## Premises

**Student:** I can lower a variational energy by stepping against its gradient. Why do I need a metric as well?

**Lecturer:** Because "steepest" means the largest decrease for a step of given length, and you have not said what length is. Take the plain rule $dp=-\eta_0\,\partial E/\partial p$, with a fixed rate $\eta_0>0$, and rename the parameter as $p'=p/10$. The derivative grows tenfold, and a step in $p'$ moves $p$ ten times as far. The same rule now changes $p$ a hundred times as much, although the family of states is the same. We shall measure length between the states themselves.

**Student:** Then tell me what you assume about the states.

**Lecturer:** Four things.

1. The vector $|\Psi_p\rangle$ depends on real parameters $p=(p_1,\dots,p_m)$ and is twice continuously differentiable in them as a vector in Hilbert space. A complex parameter counts as two real ones, and $\partial_k=\partial/\partial p_k$.
2. Its squared norm $N_p=\langle\Psi_p|\Psi_p\rangle$ is finite and nonzero. It may depend on $p$.
3. In an orthonormal basis of configurations $x$, the amplitudes $\Psi_p(x)$ are nonzero. For continuous $x$, sums become integrals, and zeros on a set of measure zero are allowed.
4. The Hamiltonian $H$ is Hermitian, bounded below and independent of $p$. The vector $H|\Psi_p\rangle$ has finite norm and is continuous in $p$.

Dropping the label $p$, I write $|u\rangle=|\Psi\rangle/\sqrt N$ for the normalised state and $\Pi=|u\rangle\langle u|$ for its projector. The sampling probability, its averages and the logarithmic derivatives are

$$P(x)=\frac{|\Psi(x)|^2}{N},\qquad \langle f\rangle=\sum_xP(x)f(x),\qquad O_k(x)=\frac{\partial_k\Psi(x)}{\Psi(x)}.$$

## The distance between neighbouring states

**Student:** The obvious distance is the norm of $|\Psi_{p+dp}\rangle-|\Psi_p\rangle$. What is wrong with it?

**Lecturer:** It is nonzero when you merely multiply the vector by a number, which changes no expectation value. Use instead

$$D^2=1-\frac{|\langle\Psi_p|\Psi_{p+dp}\rangle|^2}{N_p\,N_{p+dp}}.$$

This is unchanged when either vector is rescaled by a nonzero complex number. By the Cauchy–Schwarz inequality it lies between 0 and 1, and it vanishes precisely when the vectors are proportional. For normalised states it is $1-|\langle\Psi_p|\Psi_{p+dp}\rangle|^2$.

**Student:** You will expand that to second order, so you need second derivatives of $\Psi$. Yet your $O_k$ contain first derivatives.

**Lecturer:** Write $|\Psi'\rangle=|\Psi_{p+dp}\rangle$, with squared norm $N'$. The fraction in $D^2$ is $\langle\Psi'|\Pi|\Psi'\rangle/N'$. Since $1-\Pi$ is also a projector,

$$D^2=\frac{\langle\Psi'|(1-\Pi)|\Psi'\rangle}{N'}=\frac{\big\|(1-\Pi)|\Psi'\rangle\big\|^2}{N'}.$$

Now expand. The projector annihilates the zeroth-order term, so

$$(1-\Pi)|\Psi'\rangle=\sum_k dp_k\,(1-\Pi)|\partial_k\Psi\rangle+O(|dp|^2).$$

The second derivatives sit in the remainder. In the squared norm they multiply a first-order term and so enter at third order. The same holds for the correction in $N'=N+O(|dp|)$. Define the tangent vectors and their overlaps,

$$|T_k\rangle=\frac{(1-\Pi)|\partial_k\Psi\rangle}{\sqrt N},\qquad Q_{kl}=\langle T_k|T_l\rangle. \tag{1}$$

The matrix $Q$ is the quantum geometric tensor, and $D^2=\sum_{kl}dp_k\,Q_{kl}\,dp_l+O(|dp|^3)$.

**Student:** But $Q$ is complex, and a squared distance is real.

**Lecturer:** Definition (1) gives $Q_{lk}=Q_{kl}^*$. The real part is therefore symmetric and the imaginary part antisymmetric. An antisymmetric matrix contributes zero when it is contracted with the same real vector on both sides. Hence

$$D^2=dp^{T}S\,dp+O(|dp|^3),\qquad S=\operatorname{Re}Q. \tag{2}$$

For any real vector $z$ we have $z^TSz=\|\sum_kz_k|T_k\rangle\|^2\ge0$, so $S$ is positive semidefinite. It is the metric we wanted.

**Student:** A Monte Carlo calculation gives me configurations. How do I get Hilbert-space overlaps out of those?

**Lecturer:** Insert $\Pi=|\Psi\rangle\langle\Psi|/N$ in (1):

$$Q_{kl}=\frac{\langle\partial_k\Psi|\partial_l\Psi\rangle}{N}-\frac{\langle\partial_k\Psi|\Psi\rangle\langle\Psi|\partial_l\Psi\rangle}{N^2}.$$

In each overlap put $\partial_k\Psi(x)=O_k(x)\Psi(x)$. Every sum then carries the weight $|\Psi(x)|^2/N=P(x)$, and

$$Q_{kl}=\langle O_k^*O_l\rangle-\langle O_k^*\rangle\langle O_l\rangle. \tag{3}$$

This step uses premise 3. A discrete configuration with $\Psi=0$ but $\partial_k\Psi\neq0$ would contribute to (1) while having zero probability of being drawn.

Formula (3) also shows that normalisation and overall phase drop out. Multiplying $\Psi$ by a smooth nonzero function $c(p)$ adds $\partial_kc/c$ to $O_k$. That shift is independent of $x$, and a covariance is unchanged by a constant shift.

## What the real and imaginary parts measure

**Student:** Probability distributions already have a metric, the Fisher matrix. Is $S$ just the Fisher matrix of $P$?

**Lecturer:** Separate modulus and phase and see. Write $\Psi(x)=\sqrt{NP(x)}\,e^{i\Phi(x)}$ and define the score $s_k=\partial_k\ln P$. Taking the logarithmic derivative gives

$$O_k=\tfrac12\partial_k\ln N+\tfrac12s_k+i\,\partial_k\Phi.$$

The score has zero mean, because $\langle s_k\rangle=\partial_k\sum_xP(x)=0$. Subtracting the average of $O_k$ therefore leaves

$$O_k-\langle O_k\rangle=\tfrac12s_k+i\beta_k,\qquad \beta_k=\partial_k\Phi-\langle\partial_k\Phi\rangle.$$

By (3), $Q_{kl}=\langle(\tfrac12s_k-i\beta_k)(\tfrac12s_l+i\beta_l)\rangle$. Multiplying out and collecting real and imaginary terms,

$$S_{kl}=\tfrac14\mathcal F_{kl}+\langle\beta_k\beta_l\rangle,\qquad \mathcal F_{kl}=\langle s_ks_l\rangle, \tag{4}$$

$$\operatorname{Im}Q_{kl}=\tfrac12\langle s_k\beta_l-s_l\beta_k\rangle. \tag{5}$$

Here $\mathcal F$ is the Fisher matrix of the normalised distribution $P$. So $S$ is one quarter of the Fisher matrix plus the covariance of the phase derivatives. The quarter arises because the amplitude is the square root of the probability, which brings a factor of one half to each index.

**Student:** And if my wavefunction is real?

**Lecturer:** Then $\Phi$ is $0$ or $\pi$ and is locally constant away from the nodes. Thus $\beta_k=0$, so $S=\mathcal F/4$ and $\operatorname{Im}Q=0$. In the opposite case, a parameter that changes relative phases and leaves $P$ fixed has zero score. The Fisher matrix assigns it zero length, although the state moves.

**Student:** The imaginary part dropped out of the distance. Why should I care about it?

**Lecturer:** It is the Berry curvature, up to a factor. I fix the signs by defining the connection and the curvature as

$$A_k=i\langle u|\partial_ku\rangle,\qquad \Omega_{kl}=\partial_kA_l-\partial_lA_k.$$

Differentiating $\langle u|u\rangle=1$ shows that $\langle u|\partial_ku\rangle$ is purely imaginary, so $A_k$ is real. In the curl the mixed second derivatives of $|u\rangle$ cancel by premise 1, leaving

$$\Omega_{kl}=i\langle\partial_ku|\partial_lu\rangle-i\langle\partial_lu|\partial_ku\rangle=-2\operatorname{Im}\langle\partial_ku|\partial_lu\rangle.$$

We showed that $Q$ is unchanged by rescaling, so we may compute it from $|u\rangle$. That gives $Q_{kl}=\langle\partial_ku|\partial_lu\rangle-A_kA_l$. The last term is real, and therefore

$$\Omega_{kl}=-2\operatorname{Im}Q_{kl}. \tag{6}$$

Together with (5), this says that a nonzero curvature requires a correlation between the change of probability along one parameter and the change of phase along another.

## The natural gradient

**Student:** So far the Hamiltonian has played no part.

**Lecturer:** It enters through the energy $E=\langle\Psi|H|\Psi\rangle/N$ and its gradient $g_k=\partial_kE$. The quotient rule and premise 4 give

$$g_k=\frac2N\operatorname{Re}\langle\partial_k\Psi|(H-E)|\Psi\rangle=2\operatorname{Re}\langle T_k|(H-E)|u\rangle. \tag{7}$$

The second form holds because $(H-E)|u\rangle$ is orthogonal to $|u\rangle$, so inserting $1-\Pi$ changes nothing. Define the local energy $E_L(x)=(H\Psi)(x)/\Psi(x)$, whose average is $E$. The substitution that led to (3) turns the first form into

$$g_k=2\operatorname{Re}\big[\langle O_k^*E_L\rangle-\langle O_k^*\rangle\langle E_L\rangle\big].$$

Both $S$ and $g$ are thus built from covariances under $P$. Sample covariances of $M$ independent configurations, with divisor $M-1$, estimate them without bias. Neither $O_k$ nor $E_L$ requires knowledge of $N$.

Now we can pose the problem of steepest descent: minimise the first-order energy change $g\cdot dp$ at the fixed distance $dp^TS\,dp=\epsilon^2$. Suppose for the moment that $S$ is positive definite and $g\ne0$.

**Student:** A Lagrange multiplier will give a stationary point. How will you know it is the minimum?

**Lecturer:** I will use an inequality instead. For positive definite $S$, the form $a^TSb$ is an inner product, and $g\cdot dp=(S^{-1}g)^TS\,dp$. Cauchy–Schwarz in this inner product gives

$$g\cdot dp\ \ge\ -\sqrt{g^TS^{-1}g}\,\sqrt{dp^TS\,dp}=-\epsilon\sqrt{g^TS^{-1}g}.$$

Equality holds precisely when $dp$ is a negative multiple of $S^{-1}g$. The constraint fixes the multiple:

$$\boxed{\,dp=-\eta\,(\operatorname{Re}Q)^{-1}g\,},\qquad \eta=\frac{\epsilon}{\sqrt{g^TS^{-1}g}}. \tag{8}$$

This is the natural-gradient step. Its first-order energy change is $-\eta\,g^TS^{-1}g$, which is negative, so a sufficiently short step lowers the energy. We may prescribe the rate $\eta$, an inverse energy, in place of $\epsilon$ without changing the direction.

**Student:** You proved that $S$ is semidefinite, and then you inverted it. With a redundant parameter it is singular.

**Lecturer:** Let $Sz=0$. Then $z^TSz=0$, so $\sum_kz_k|T_k\rangle=0$, and (7) gives $g\cdot z=0$. The gradient is orthogonal to the null space of the symmetric matrix $S$, so it lies in the range of $S$. The equation $S\,dp=-\eta g$ therefore has solutions, and the Cauchy–Schwarz argument applies on that range. Two solutions differ by a null vector, which changes neither the physical state nor the energy to first order.

**Student:** Does this cure the rescaling problem you started with?

**Lecturer:** It does so for any smooth invertible change of parameters $p=p(p')$. Let $J_{ka}=\partial p_k/\partial p'_a$. The chain rule gives $|T'_a\rangle=\sum_kJ_{ka}|T_k\rangle$, and since $J$ is real,

$$g'=J^Tg,\qquad Q'=J^TQJ,\qquad S'=J^TSJ. \tag{9}$$

For invertible $S$, the step computed in the new parameters is

$$dp'=-\eta\,(J^TSJ)^{-1}J^Tg=-\eta\,J^{-1}S^{-1}g.$$

Hence $J\,dp'=dp$. The quantity $g^TS^{-1}g$ is unchanged too, so the same $\epsilon$ gives the same $\eta$. This is what it means for the step to be covariant. It is a first-order statement, since $p(p'+dp')=p+J\,dp'+O(|dp'|^2)$. The plain rule gives $J\,dp'=-\eta_0JJ^Tg$ instead, which reproduces $-\eta_0g$ for every $g$ precisely when $J$ is orthogonal.

**Student:** The step is still a geometrical choice. Does it correspond to any evolution of the state?

**Lecturer:** It follows imaginary-time evolution as closely as the trial family allows. For a small inverse energy $\tau>0$, the operator $e^{-\tau(H-E)}$ changes $|u\rangle$ by $-\tau(H-E)|u\rangle$ to first order. That change is orthogonal to $|u\rangle$. A parameter step produces the orthogonal change $\sum_kdp_k|T_k\rangle$. By (1) and (7), the squared mismatch is

$$\Big\|\sum_kdp_k|T_k\rangle+\tau(H-E)|u\rangle\Big\|^2=dp^TS\,dp+\tau\,g\cdot dp+\tau^2\langle u|(H-E)^2|u\rangle.$$

This convex quadratic is least where $2S\,dp+\tau g=0$. That is (8) with $\eta=\tau/2$.

## The two-band model near K

**Student:** Show me a case in which the phase term matters.

**Lecturer:** Take the two-band model of gapped graphene or hexagonal BN in one valley. With the wavevector $\mathbf q$ measured from K and the Pauli matrices acting on the sublattices A and B, the model is defined by

$$H=\hbar v\,(q_x\sigma_x+q_y\sigma_y)+\Delta\,\sigma_z=\mathbf h\cdot\boldsymbol\sigma.$$

Here $v>0$ is a velocity, $2\Delta>0$ is the gap at K, and I take $q=|\mathbf q|>0$. Since $H^2=|\mathbf h|^2$ and $H$ is traceless, the eigenvalues are $\pm w$, with

$$w=\sqrt{\Delta^2+b^2},\qquad b=\hbar vq.$$

The configurations are $x=\mathrm A,\mathrm B$. As the trial state choose

$$\Psi(\mathrm A)=\cos\frac\theta2,\qquad \Psi(\mathrm B)=e^{i\varphi}\sin\frac\theta2,\qquad 0<\theta<\pi,$$

where the range of $\theta$ secures premise 3. Listing the values on A and then B, we have $P=(\cos^2\frac\theta2,\ \sin^2\frac\theta2)$ and

$$O_\theta=\left(-\tfrac12\tan\tfrac\theta2,\ \tfrac12\cot\tfrac\theta2\right),\qquad O_\varphi=(0,\ i).$$

The means are $\langle O_\theta\rangle=0$ and $\langle O_\varphi\rangle=i\sin^2\frac\theta2$. The second moments are $\langle|O_\theta|^2\rangle=\frac14$, $\langle|O_\varphi|^2\rangle=\sin^2\frac\theta2$ and $\langle O_\theta^*O_\varphi\rangle=\frac i4\sin\theta$. In the order $(\theta,\varphi)$, formula (3) gives

$$Q=\frac14\begin{pmatrix}1&i\sin\theta\\-i\sin\theta&\sin^2\theta\end{pmatrix},\qquad S=\frac14\begin{pmatrix}1&0\\0&\sin^2\theta\end{pmatrix}. \tag{10}$$

Compare this with (4). The entry $S_{\theta\theta}$ is the Fisher term, with $\mathcal F_{\theta\theta}=1$. The entry $S_{\varphi\varphi}$ is the phase covariance. Without it the metric would be singular, although the energy depends on $\varphi$.

**Student:** And (6) gives $\Omega_{\theta\varphi}=-\frac12\sin\theta$. But the Berry curvature of a band is a function of wavevector.

**Lecturer:** The two are related by (9). The expectation of $\boldsymbol\sigma$ is the unit vector $\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$, so $E=\mathbf h\cdot\mathbf n$ is least at $\mathbf n=-\mathbf h/w$. With $\mathbf q=q(\cos\alpha,\sin\alpha)$, the lower band therefore has

$$\cos\theta_*=-\frac\Delta w,\qquad \sin\theta_*=\frac bw,\qquad \varphi_*=\alpha+\pi.$$

Treat $(q,\alpha)$ as new parameters. Then $\Omega_{q\alpha}=-\frac12\sin\theta_*\,d\theta_*/dq=\frac12\,d\cos\theta_*/dq$. Use $dw/dq=\hbar^2v^2q/w$, and divide by the Jacobian $q$ of polar coordinates:

$$\Omega_{q_xq_y}=\frac{\hbar^2v^2\Delta}{2w^3}. \tag{11}$$

**Student:** Back to optimisation. What do I gain by inverting $S$ here?

**Lecturer:** Let $\Pi_*$ project on the ground state. With two levels, $H=-w+2w(1-\Pi_*)$. Hence $E=-w+2wD^2$, where $D$ is the distance from the trial state to the ground state. For a small parameter error $\delta=p-p_*$, equation (2) gives

$$E=-w+2w\,\delta^TS_*\delta+O(|\delta|^3),\qquad g=4w\,S_*\delta+O(|\delta|^2),$$

where $S_*$ is the metric at the minimum. A natural-gradient step maps $\delta$ to $(1-4w\eta)\,\delta+O(|\delta|^2)$. The choice $\eta=1/(4w)$ removes the linear error in both parameters at once.

A plain step multiplies the linear errors in $\theta$ and $\varphi$ by $1-\eta_0w$ and $1-\eta_0w\sin^2\theta_*$, respectively. The larger of the two magnitudes is least when the factors are equal and opposite, at $\eta_0w=2/(1+\sin^2\theta_*)$. It then equals

$$\rho=\frac{1-\sin^2\theta_*}{1+\sin^2\theta_*}=\frac{\Delta^2}{\Delta^2+2b^2}. \tag{12}$$

This tends to 1 as $q\to0$. Near K the lower-band state has little weight on A, so changing the relative phase hardly moves it. The metric accounts for this through $\sin^2\theta$.

**Student:** So $S$ is the energy Hessian in disguise?

**Lecturer:** At this minimum the Hessian is $4wS_*$, and the proof used the fact that there is a single excitation energy, $2w$. Definition (1) contains no Hamiltonian. The same $S$ serves every $H$ that you optimise with this trial family.

## Numerical illustration

**Student:** That convergence argument was linearised. I want to see finite steps.

**Lecturer:** Assume the model parameters $\Delta=$ 2.5 eV and $v=$ 6 × 10⁵ m/s, and take $q=$ 1 nm$^{-1}$ along $x$. Then $b=$ 0.395 eV and $w=$ 2.531 eV. The minimum is at $\theta_*=$ 2.985 rad and $\varphi_*=\pi$, where (11) gives a curvature of 0.0120 nm$^2$.

Start from $\theta=$ 2.8 rad and $\varphi=$ 2.6 rad. To check the metric there, displace $\theta$ by 0.01 rad and $\varphi$ by 0.02 rad. The overlap of the two states gives $D^2=$ 3.59 × 10⁻⁵, and the quadratic form (2) gives 3.62 × 10⁻⁵.

The energy is $E=\Delta\cos\theta+b\sin\theta\cos\varphi$, so

$$g_\theta=-\Delta\sin\theta+b\cos\theta\cos\varphi,\qquad g_\varphi=-b\sin\theta\sin\varphi.$$

With (10) and $\eta=1/(4w)$, the step (8) updates both angles simultaneously:

$$\theta\to\theta-\frac{g_\theta}{w},\qquad \varphi\to\varphi-\frac{g_\varphi}{w\sin^2\theta}.$$

For comparison, take the plain rule with $\eta_0=1/w$. It has the same update for $\theta$ and lacks the factor $1/\sin^2\theta$ in the update for $\varphi$. The energy above the ground state, $E+w$, evolves as follows.

| Step | Natural gradient (meV) | Plain gradient (meV) |
|---|---|---|
| 0 | 62.1 | 62.1 |
| 1 | 2.93 | 7.48 |
| 2 | 0.105 | 7.20 |
| 3 | 1.13 × 10⁻⁴ | 6.94 |

**Student:** Perhaps you chose a poor rate for the plain rule.

**Lecturer:** Equation (12) covers every fixed rate. In this model the eigenvalues of $S_*$ differ by a factor of 41.1, and the best plain rate gives $\rho=$ 0.952. Near the minimum, the plain rule then needs about 47 steps for each tenfold reduction of the parameter error. The natural gradient with $\eta=1/(4w)$ leaves an error of second order after each step, and three steps have brought the energy to 1.1 × 10⁻⁴ meV above the ground state.

Equation (12) came from balancing the two factors by which a plain step multiplies the linear errors, and the plot shows their magnitudes against $\eta_0w$ for our $q=$ 1 nm$^{-1}$, where $\sin^2\theta_*=$ 0.0243. The factor for $\theta$ vanishes at $\eta_0w=1$, but the one for $\varphi$ falls so slowly that the larger of the two never drops below $\rho=$ 0.952, reached where the curves cross at $\eta_0w=$ 1.95. With the natural gradient both factors follow the V-shaped curve, with $4w\eta$ in place of $\eta_0w$, and so vanish together.

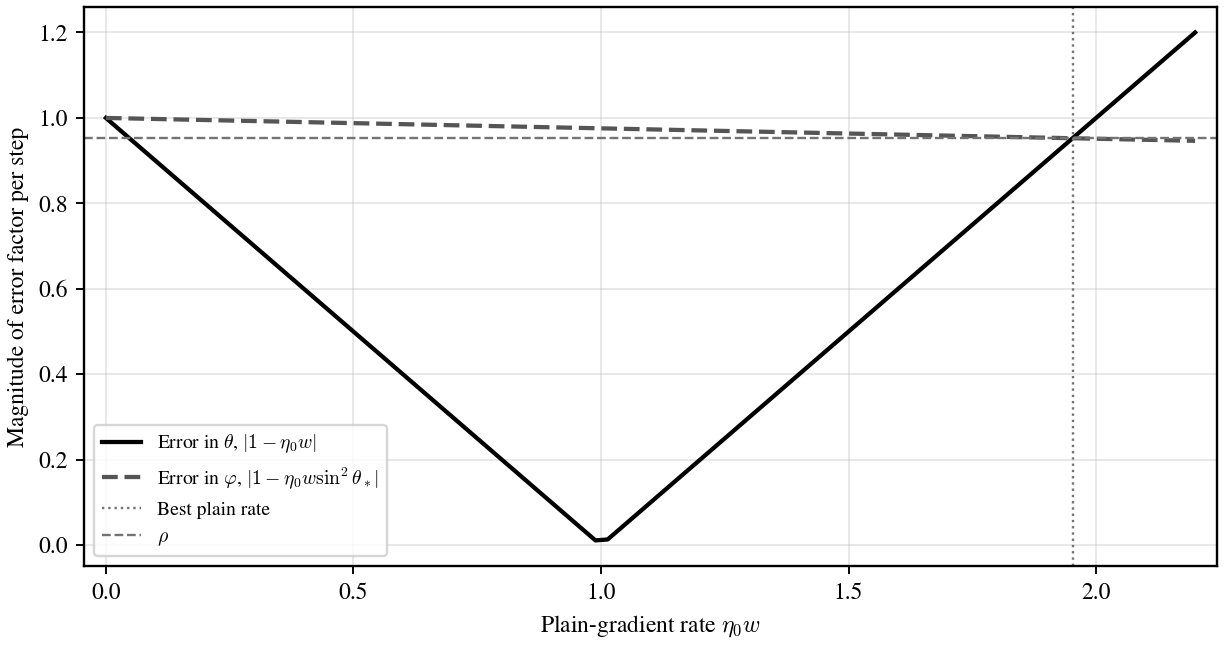

